Two neutral model atoms, each a charge held by a spring to a fixed opposite charge, attract through dispersion terms $-C_6/R^6-C_8/R^8-\dots$ at separation $R$. A shortcut estimates $C_{12}$ as $(C_{10}/C_8)^3C_6$. The colour gives its relative error $\delta_{12}$ against the exact second-order coefficient, for oscillators A and B with masses $m$ and frequencies $\omega$.

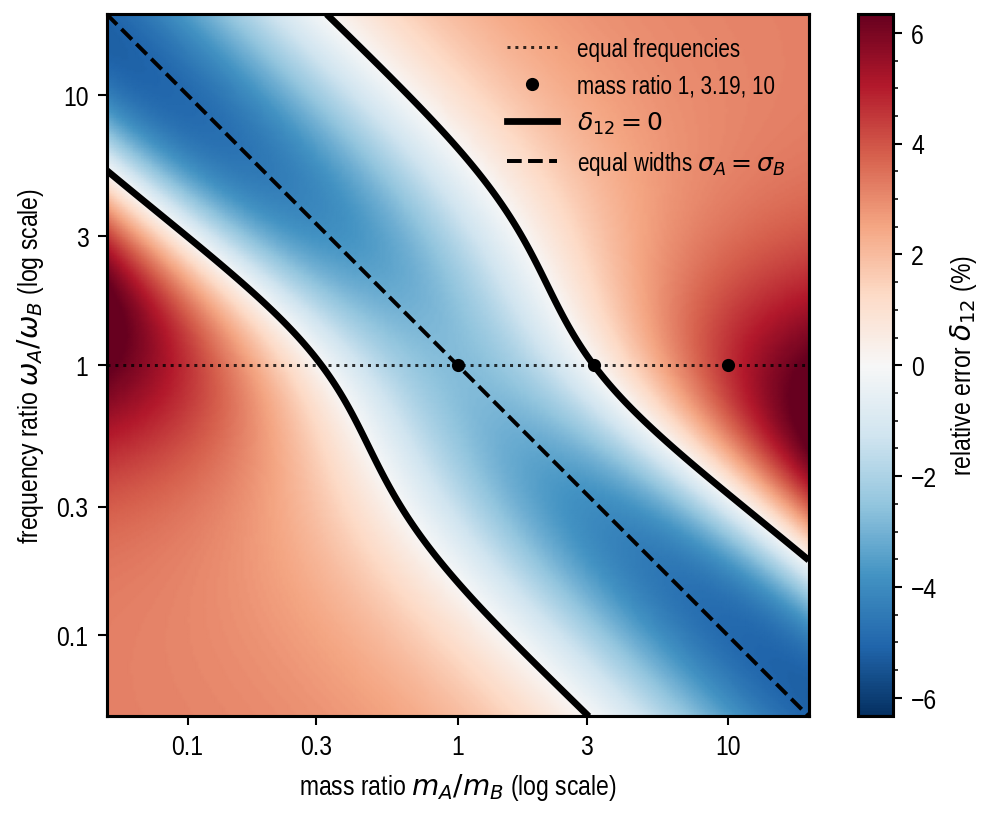

Start with the dashed diagonal. The ground-state width obeys $\sigma^2\propto 1/(m\omega)$, so along this line the two charge clouds are equally wide. It lies in blue throughout: the shortcut gives too little.

The solid curves add the limits of that underestimate. From the middle dot down to the right, the solid curve runs nearly parallel to the diagonal. In this part of the map, then, the sign changes at a nearly fixed ratio of widths.

The dots add an experiment: make A heavier while keeping the frequencies equal. This requires a stiffer spring for A. The dots go from blue, through zero, into red.

**Prediction: the same three masses, with equal springs.** Now let the spring constant $k=m\omega^2$ stay the same for A and B. The coloured map stays as it is, but the path through it tilts. Since $\omega\propto m^{-1/2}$, each decade to the right lowers the frequency ratio by half a decade. The dotted line becomes a line through the first dot, half as steep as the dashed one.

The first dot stays put. The middle dot drops into the blue, halfway between the solid curve and the diagonal. The right-hand dot loses its red and should turn almost white, just on the blue side of the solid curve.

The sign change thus moves to a much larger mass ratio. With equal springs $\sigma^2\propto m^{-1/2}$, so reaching the same width ratio takes the square of the old mass ratio: $3.19^2\approx10$. A ruler laid along the new path puts the crossing slightly beyond that, because the solid curve is not exactly parallel to the diagonal.